# Area gain of a gently rough interface

## Problem

A copper trace is bonded to a build-up dielectric along an etched face. In the model treated here this face is a sinusoid of amplitude $A$ and wavelength $L$, and separating the two solids costs the work $W$ per unit of true interface area.

- **(a)** Express the work of separation per unit projected area, $W_{\mathrm{eff}}$, through the shape of the interface.
- **(b)** Find $W_{\mathrm{eff}}$ to second order in the slope.
- **(c)** Determine the sign of the error of this result and bound its size.
- **(d)** Evaluate $W_{\mathrm{eff}}$ in closed form for arbitrary slope, and check the second-order result.
- **(e)** Treat a separated length that is not a whole number of wavelengths, and relate $W_{\mathrm{eff}}$ to the energy balance of an advancing crack.
- **(f)** Extend the second-order result to a periodic profile of another shape.
- **(g)** Evaluate the results for a model trace.

## Premises and conventions

**P1. Geometry.** The mean plane of the interface is $z=0$. The trace runs along $x$ and has the width $b$ along $y$. Copper lies on one side of the surface $z=h(x)$ and the dielectric on the other, with

$$
h(x)=A\sin kx,\qquad k=\frac{2\pi}{L}. \tag{1}
$$

The ridges therefore run across the trace. The amplitude $A$ is measured from the mean plane to a crest, so the height from trough to crest is twice the amplitude. The wavelength $L$ is the distance from one crest to the next. All lengths and areas refer to the undeformed, bonded state, in which the solids are in contact over the whole face.

**P2. Path of separation.** The separation follows the surface $z=h(x)$. It does not cut through the ridges, and it does not branch into either solid.

**P3. Local cost.** Separating an element of true area $dS$ consumes the work $W\,dS$. The constant $W>0$ is the work of separation of a flat interface between the same two solids. It is taken to be independent of the position, inclination and curvature of the element, and of the ratio of shear to opening with which the element is separated.

**P4. No other energy sink.** The two solids are elastic, the separation is quasi-static, and the separated faces do not touch or rub. All energy that is consumed in separating an element is contained in $W$.

**P5. Gentle slope.** The largest slope of the profile,

$$
s=kA=\frac{2\pi A}{L}, \tag{2}
$$

is small compared with unity. This premise enters where an expansion in $s$ is cut off. The integral representations, the inequalities and the closed form below are derived without it.

The *projected area* $S_{\mathrm p}$ of a piece of interface is the area of its projection on the mean plane. Its *true area* $S$ is measured along the corrugated surface. If $U$ is the work consumed in separating the piece, the effective work of separation and the area ratio are defined by

$$
W_{\mathrm{eff}}=\frac{U}{S_{\mathrm p}},\qquad R=\frac{S}{S_{\mathrm p}}. \tag{3}
$$

The quantity $R-1$ is called the *area gain*. Except in part (e), the piece covers a whole number of wavelengths. Angle brackets $\langle\dots\rangle$ denote the mean over one period, taken with uniform weight in the projected coordinates.

## (a) Work of separation as an area ratio

**Step 1. The element of true area.** To serve part (f) as well, let the height depend on both $x$ and $y$. A point of the interface has the position vector $\mathbf r=(x,\,y,\,h)$. Increments $dx$ and $dy$ displace it along the tangent vectors

$$
\frac{\partial\mathbf r}{\partial x}=(1,\,0,\,h_x),\qquad
\frac{\partial\mathbf r}{\partial y}=(0,\,1,\,h_y),
$$

where the subscripts denote partial derivatives. The two displacements span a parallelogram whose area is the magnitude of their vector product. Since

$$
\frac{\partial\mathbf r}{\partial x}\times\frac{\partial\mathbf r}{\partial y}=(-h_x,\,-h_y,\,1),
$$

the true area lying above the projected element $dx\,dy$ is

$$
dS=\sqrt{1+h_x^2+h_y^2}\;dx\,dy. \tag{4}
$$

The square root is at least unity. An inclined element thus has more area than its projection, whichever the sign of its slope.

**Step 2. The total work.** By P2 the surface that is separated is the interface itself. By P3 each of its elements consumes $W\,dS$, and by P4 there is no further contribution. Because $W$ is constant, it can be taken outside the integral:

$$
U=\int W\,dS=W S.
$$

Division by the projected area gives, with the definitions (3) and the element (4),

$$
W_{\mathrm{eff}}=W R,\qquad R=\Big\langle\sqrt{1+h_x^2+h_y^2}\,\Big\rangle. \tag{5}
$$

Under P1 to P4 the elastic constants of the two solids do not enter $W_{\mathrm{eff}}$. What remains is the geometrical task of finding $R$.

**Step 3. The sinusoid.** Differentiating (1) gives

$$
h_x=kA\cos kx=s\cos kx,\qquad h_y=0.
$$

One wavelength of the trace has the projected area $bL$. The integration over $y$ gives a factor $b$, which cancels in the ratio, so that

$$
R=\frac1L\int_0^L\sqrt{1+s^2\cos^2kx}\;dx.
$$

Substitute the phase $\varphi=kx$. Then $dx=L\,d\varphi/2\pi$, and $\varphi$ runs from $0$ to $2\pi$:

$$
\boxed{\;W_{\mathrm{eff}}=WR,\qquad R=\frac1{2\pi}\int_0^{2\pi}\sqrt{1+s^2\cos^2\varphi}\;d\varphi\;} \tag{6}
$$

Two consequences follow from this integral. First, $A$ and $L$ appear in it through the single combination $s$, so magnifying the profile by the same factor in height and in wavelength leaves $W_{\mathrm{eff}}$ unchanged. Second, $R=1$ at $s=0$, and differentiation under the integral sign gives

$$
\frac{dR}{ds}=\left\langle\frac{s\cos^2\varphi}{\sqrt{1+s^2\cos^2\varphi}}\right\rangle>0\qquad\text{for } s>0.
$$

The effective work therefore equals $W$ for a flat interface and rises monotonically with $A/L$.

## (b) Expansion to second order in the slope

**Step 4. Means of the even powers of the cosine.** Write $\cos\varphi=(e^{i\varphi}+e^{-i\varphi})/2$ and apply the binomial theorem:

$$
\cos^{2n}\varphi=\frac1{4^n}\sum_{j=0}^{2n}\binom{2n}{j}e^{2i(j-n)\varphi}.
$$

Each exponential with $j\ne n$ has zero mean over a period, and the term with $j=n$ is a constant. Hence

$$
\langle\cos^{2n}\varphi\rangle=\frac1{4^n}\binom{2n}{n}, \tag{7}
$$

and in particular

$$
\langle\cos^2\varphi\rangle=\frac12,\qquad
\langle\cos^4\varphi\rangle=\frac38,\qquad
\langle\cos^6\varphi\rangle=\frac5{16}.
$$

**Step 5. The square root and its remainder.** Let $u\ge0$ stand for the square of the local slope, and put $w=\sqrt{1+u}$, so that $w\ge1$ and $u=w^2-1$. Then

$$
1+\frac u2-w=\frac{w^2-2w+1}{2}=\frac{(w-1)^2}{2}.
$$

From $u=(w-1)(w+1)$ it follows that $w-1=u/(w+1)$. Inserting this on the right and solving for the square root gives the identity

$$
\sqrt{1+u}=1+\frac u2-\frac{u^2}{2(1+w)^2}. \tag{8}
$$

The first two terms are the Taylor polynomial of first degree in $u$, which is of second degree in the slope. The last term is the remainder, and (8) holds for every $u\ge0$.

**Step 6. Averaging.** Put $u=s^2\cos^2\varphi$ in (8) and take the mean over a period. By (7) the second term gives

$$
\frac{\langle u\rangle}{2}=\frac{s^2}{2}\cdot\frac12=\frac{s^2}{4}
=\frac14\left(\frac{2\pi A}{L}\right)^2=\left(\frac{\pi A}{L}\right)^2.
$$

One factor $1/2$ comes from the square root and the other from the mean of $\cos^2\varphi$. Together they cancel the factor $4$ in $(2\pi)^2$. With the abbreviation

$$
g=\frac{s^2}{4}=\left(\frac{\pi A}{L}\right)^2, \tag{9}
$$

the area ratio is

$$
R=1+g-\Delta,\qquad \Delta=\left\langle\frac{u^2}{2(1+w)^2}\right\rangle. \tag{10}
$$

The remainder $\Delta$ contains the factor $u^2=s^4\cos^4\varphi$, and its denominator is at least $8$. It is therefore of fourth order in the slope. Dropping it under P5 gives the required result, which is denoted by $W_2$ where it has to be distinguished from the full value:

$$
\boxed{\;W_{\mathrm{eff}}\simeq W_2=W\left[1+\left(\frac{\pi A}{L}\right)^2\right]\;} \tag{11}
$$

There is no term linear in $A$. Reversing the sign of $A$ shifts the profile by half a wavelength and leaves its area unchanged, so $R$ is an even function of $A$.

**Step 7. Other measures of the height.** The coefficient in (11) belongs to the convention of P1. The trough-to-crest height $H$ is twice the amplitude $A$. The root-mean-square height $\sigma$ follows from $\sigma^2=\langle h^2\rangle=A^2/2$. In these measures the same second-order gain reads

$$
g=\frac{\pi^2A^2}{L^2}=\frac{\pi^2H^2}{4L^2}=\frac{2\pi^2\sigma^2}{L^2}. \tag{12}
$$

## (c) Sign and size of the error

**Step 8. Upper bound on the remainder.** The quantity averaged in (10) is non-negative. Since $w\ge1$, it is at most $u^2/8$. Using (7) and $s^4=16g^2$,

$$
0\le\Delta\le\frac{\langle u^2\rangle}{8}=\frac{s^4}{8}\cdot\frac38=\frac{3s^4}{64}=\frac34\,g^2. \tag{13}
$$

Because $W_2-W_{\mathrm{eff}}=W\Delta$, the second-order formula overestimates the work for every $s>0$, and it does so by at most $\tfrac34 g^2W$.

**Step 9. Lower bound on the remainder.** The difference between $u^2/8$ and the remainder in (8) can be factorised. With $u=(w-1)(w+1)$,

$$
\frac{u^2}{8}-\frac{(w-1)^2}{2}
=\frac{(w-1)^2\left[(w+1)^2-4\right]}{8}
=\frac{(w-1)^3(w+3)}{8}.
$$

Replacing $w-1$ by $u/(w+1)$ turns the last expression into

$$
\frac{u^3}{8}\,\frac{w+3}{(w+1)^3}
=\frac{u^3}{8}\left[\frac1{(w+1)^2}+\frac2{(w+1)^3}\right].
$$

The square bracket decreases as $w$ increases, and it equals $1/2$ at $w=1$. The difference is therefore at most $u^3/16$. Its mean is bounded with (7) and $s^6=64g^3$:

$$
\frac34\,g^2-\Delta\le\frac{\langle u^3\rangle}{16}=\frac{s^6}{16}\cdot\frac5{16}=\frac54\,g^3.
$$

Together with (13) this encloses the remainder from both sides:

$$
\boxed{\;\frac34\,g^2-\frac54\,g^3\le\Delta\le\frac34\,g^2\;} \tag{14}
$$

After division by $g^2$, both bounds tend to $3/4$ as $g\to0$. The coefficient in (13) thus cannot be replaced by a smaller one.

**Step 10. A quantitative form of P5.** Since $R\ge1$, the relative error of (11) obeys

$$
\frac{W_2-W_{\mathrm{eff}}}{W_{\mathrm{eff}}}=\frac{\Delta}{R}\le\frac34\left(\frac{\pi A}{L}\right)^4. \tag{15}
$$

The right side does not exceed a chosen tolerance $\varepsilon$ when

$$
\frac AL\le\frac1\pi\left(\frac{4\varepsilon}{3}\right)^{1/4}. \tag{16}
$$

This is a sufficient condition for (11) to reproduce (6) within the relative error $\varepsilon$. If the error is compared with the gain $g$ instead of the whole work, (13) gives $\Delta/g\le\tfrac34 g$. The relative error of the gain is thus of second order in the slope, while that of the whole work is of fourth order.

## (d) Closed form and checks

**Step 11. Reduction to an elliptic integral.** The complete elliptic integral of the second kind is taken in the convention in which its argument is the parameter $m$, the square of the modulus:

$$
E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\;d\varphi.
$$

With $\cos^2\varphi=1-\sin^2\varphi$, the radicand of (6) becomes

$$
1+s^2\cos^2\varphi=(1+s^2)\left(1-m\sin^2\varphi\right),\qquad m=\frac{s^2}{1+s^2}.
$$

The function $\sin^2\varphi$ has the period $\pi$ and is symmetric about $\pi/2$. The four quarters of the interval from $0$ to $2\pi$ therefore contribute equally, and

$$
\boxed{\;R=\frac2\pi\sqrt{1+s^2}\;E\!\left(\frac{s^2}{1+s^2}\right)\;} \tag{17}
$$

For $s=0$ the integral is $E(0)=\pi/2$, and (17) returns $R=1$.

**Step 12. Check by the power series.** For $s<1$ the binomial series of $\sqrt{1+u}$ converges uniformly on $0\le u\le s^2$, so it may be averaged term by term. With (7) and $s^{2n}/4^n=g^n$,

$$
R=\sum_{n=0}^{\infty}\binom{1/2}{n}\binom{2n}{n}g^n
=1+g-\frac34\,g^2+\frac54\,g^3-\dots \tag{18}
$$

The term with $n=1$ reproduces (11), and the next two terms reproduce the coefficients in (14).

**Step 13. Check by a chord.** Over a quarter wavelength the profile rises from the point $(0,0)$ to the point $(L/4,\,A)$ of the $x$–$z$ plane. The arc between these points has the length $RL/4$, and it cannot be shorter than the straight line that joins them. Hence

$$
R\ge\frac{\sqrt{(L/4)^2+A^2}}{L/4}=\sqrt{1+\frac{16A^2}{L^2}}. \tag{19}
$$

The right side is the area ratio of a triangular profile with the same crests and troughs. To second order it equals $1+8(A/L)^2$. The coefficient of $A^2/L^2$ for the sinusoid must therefore be at least $8$, and the coefficient $\pi^2$ in (11) meets this requirement.

The closed form (17) is compared in the figure with the second-order result $1+g$, the lower bound $1+g-\tfrac34g^2$ from (13) and the chord bound (19), all as functions of $A/L$, the only parameter on which they depend. Up to the vertical line at $A/L$ = 0.108, which is the limit (16) for the tolerance $\varepsilon$ = 0.01, the second-order curve follows the closed form closely. For steeper profiles it lies increasingly too high, and the chord eventually becomes the closer of the two lower bounds.

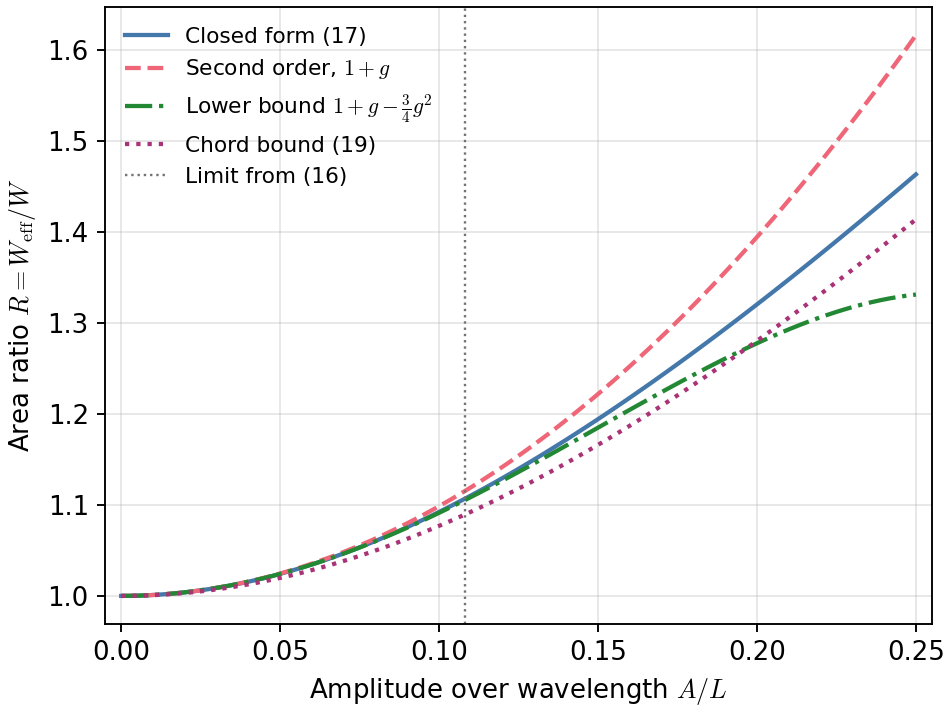

## (e) Finite length and the advancing crack

**Step 14. A separated strip of arbitrary length.** Let the interface be separated from $x=0$ to $x=a$ across the full width, and write $w(x)=\sqrt{1+s^2\cos^2kx}$. As in part (a), the work consumed, and its value per projected area, are

$$
U(a)=Wb\int_0^a w(x)\,dx,\qquad \overline W(a)=\frac{U(a)}{ab}. \tag{20}
$$

The function $w$ has the period $L/2$ and the mean $R$. Split the length as $a=NL/2+r$, with a whole number $N$ and $0\le r<L/2$. The integral of $w-R$ over each complete period vanishes, which leaves

$$
\overline W(a)-W_{\mathrm{eff}}=\frac Wa\int_0^{r}\left[w(x)-R\right]dx.
$$

Both $w$ and its mean $R$ lie between $1$ and $\sqrt{1+s^2}$, and (8) gives $\sqrt{1+s^2}\le1+s^2/2$. The integrand is consequently at most $s^2/2=2g$ in magnitude. The interval is shorter than $L/2$, so

$$
\left|\overline W(a)-W_{\mathrm{eff}}\right|\le W g\,\frac La. \tag{21}
$$

The incomplete period changes the work per projected area by at most the fraction $L/a$ of the second-order increment $Wg$. Thus $\overline W(a)$ tends to $W_{\mathrm{eff}}$ for a strip many wavelengths long, wherever the strip ends.

The dependence on $a$ can be written out to second order. Inserting $w\simeq1+\tfrac12s^2\cos^2kx=1+g\,(1+\cos2kx)$ into (20) and integrating gives

$$
\overline W(a)\simeq W\left[1+g\left(1+\frac{\sin2ka}{2ka}\right)\right]. \tag{22}
$$

The oscillating term vanishes when $a$ is a multiple of $L/4$, and (22) then coincides with (11).

**Step 15. Energy balance at the front.** Let the edge of the strip be a straight crack front parallel to $y$, at the projected position $a$. Let $\Pi$ be the potential energy of the two solids together with their loading. Define the energy release rate per unit projected area as

$$
G=-\frac1b\,\frac{\partial\Pi}{\partial a},
$$

with the derivative taken at fixed loading. Under P4, Griffith's energy balance applies: in a quasi-static advance $da$, the energy released, $Gb\,da$, equals the work consumed, $dU$. Differentiating (20) shows that this requires

$$
G=\Gamma(a),\qquad \Gamma(a)=\frac1b\frac{dU}{da}=W\sqrt{1+s^2\cos^2ka}. \tag{23}
$$

The resistance $\Gamma$ takes its least value, $W$, at the crests and troughs, where the interface is parallel to the mean plane. It takes its greatest value where the profile crosses the mean plane and is steepest:

$$
\Gamma_{\max}=W\sqrt{1+s^2}\simeq W(1+2g). \tag{24}
$$

Comparison of (23) with (6) gives $\langle\Gamma\rangle=W_{\mathrm{eff}}$. The effective work is therefore the mean resistance over a wavelength, and it fixes the energy consumed in a long advance. To pass one of the steepest points quasi-statically, the front needs the release rate $\Gamma_{\max}$ at that point. To second order, this peak exceeds $W$ by twice as much as the mean does.

## (f) Other gentle profiles

**Step 16. The mean-square slope.** Replace (1) by any continuously differentiable height $h(x,y)$ that is periodic on a rectangular cell, and retain P2 to P4. Equation (5) still holds. The identity (8) now applies with $u=|\nabla h|^2=h_x^2+h_y^2$, and the argument leading to (13) bounds its remainder. The result is

$$
W_{\mathrm{eff}}=W\left[1+\frac12\big\langle|\nabla h|^2\big\rangle-\Delta\right],\qquad
0\le\Delta\le\frac18\big\langle|\nabla h|^4\big\rangle. \tag{25}
$$

To second order, the area gain is one half of the mean-square slope. The sinusoid has $\langle|\nabla h|^2\rangle=s^2/2$, which leads back to (11).

**Step 17. A sum of harmonics.** Consider a profile with $M$ harmonics of amplitudes $A_n$ and phases $\delta_n$, and its slope:

$$
h=\sum_{n=1}^{M}A_n\sin(nkx+\delta_n),\qquad
h_x=\sum_{n=1}^{M}nkA_n\cos(nkx+\delta_n).
$$

In $h_x^2$, the product of two cosines with different indices $n$ and $n'$ is a sum of cosines with the wavenumbers $(n+n')k$ and $(n-n')k$. Both have zero mean over $L$. Each squared cosine has the mean $1/2$, so that $\langle h_x^2\rangle=\tfrac12\sum_n(nkA_n)^2$. If the slope of the whole profile is small, (25) gives

$$
W_{\mathrm{eff}}\simeq W\left[1+\sum_{n=1}^{M}\left(\frac{\pi A_n}{L_n}\right)^2\right],\qquad L_n=\frac Ln. \tag{26}
$$

At this order each harmonic adds a term of the form (9), built from its own amplitude and wavelength, and the phases drop out. A harmonic of amplitude $A_1/n$ adds as much area as the fundamental, although its contribution to the mean-square height is smaller by the factor $1/n^2$. The root-mean-square height by itself therefore does not determine the gain.

## (g) Numerical illustration

Take a model of an etched copper trace on a build-up dielectric that obeys P1 to P4. Its assumed parameters are a flat-interface work of separation $W$ = 20 J/m², an amplitude $A$ = 0.1 µm and a wavelength $L$ = 2 µm. The results below belong to this model and are not measured properties of copper or of a dielectric. The bonded face has the width $b$ = 20 µm and is separated over the length $a$ = 100 µm, which is 50 wavelengths.

**Slope and range of validity.** The ratio $A/L$ is 0.0500, and by (2) the largest slope is $s$ = 0.314. For a tolerance $\varepsilon$ = 0.01, condition (16) admits ratios $A/L$ up to 0.108. The model profile lies within this range.

**Second-order result.** Equation (9) gives the area gain $g$ = 0.02467. By (11) the work per projected area is $W_2$ = 20.493 J/m².

**Comparison with the closed form.** The elliptic parameter is $m$ = 0.08983. The table sets the value from (17) beside the bounds derived above, in ascending order.

| Expression | Area ratio | Work per projected area (J/m²) |
|---|---|---|
| Flat interface | 1 | 20.0000 |
| Chord bound (19) | 1.019804 | 20.3961 |
| Lower bound $1+g-\tfrac34g^2$, from (13) | 1.024217 | 20.4843 |
| Closed form (17) | 1.024235 | 20.4847 |
| Second order, $1+g$, from (11) | 1.024674 | 20.4935 |

The remainder is $\Delta$ = 4.388 × 10⁻⁴. It lies between the two bounds of (14), which are 4.378 × 10⁻⁴ and 4.566 × 10⁻⁴. The second-order formula overestimates $W_{\mathrm{eff}}$ by 0.043 %.

**Resistance along the path.** By (23) and (24), the resistance met by the crack front oscillates between 20 J/m² at the crests and troughs and 20.96 J/m² at the steepest points. Its mean is $W_{\mathrm{eff}}$ = 20.48 J/m².

**Work to separate the strip.** The projected area $ab$ is 2000 µm², and the true area $Rab$ is 2048 µm². A flat interface would consume 40.00 nJ, and the corrugated one consumes 40.97 nJ. The corrugation of the model trace thus raises the work of separation by 2.42 %, compared with 2.47 % from the second-order gain $(\pi A/L)^2$.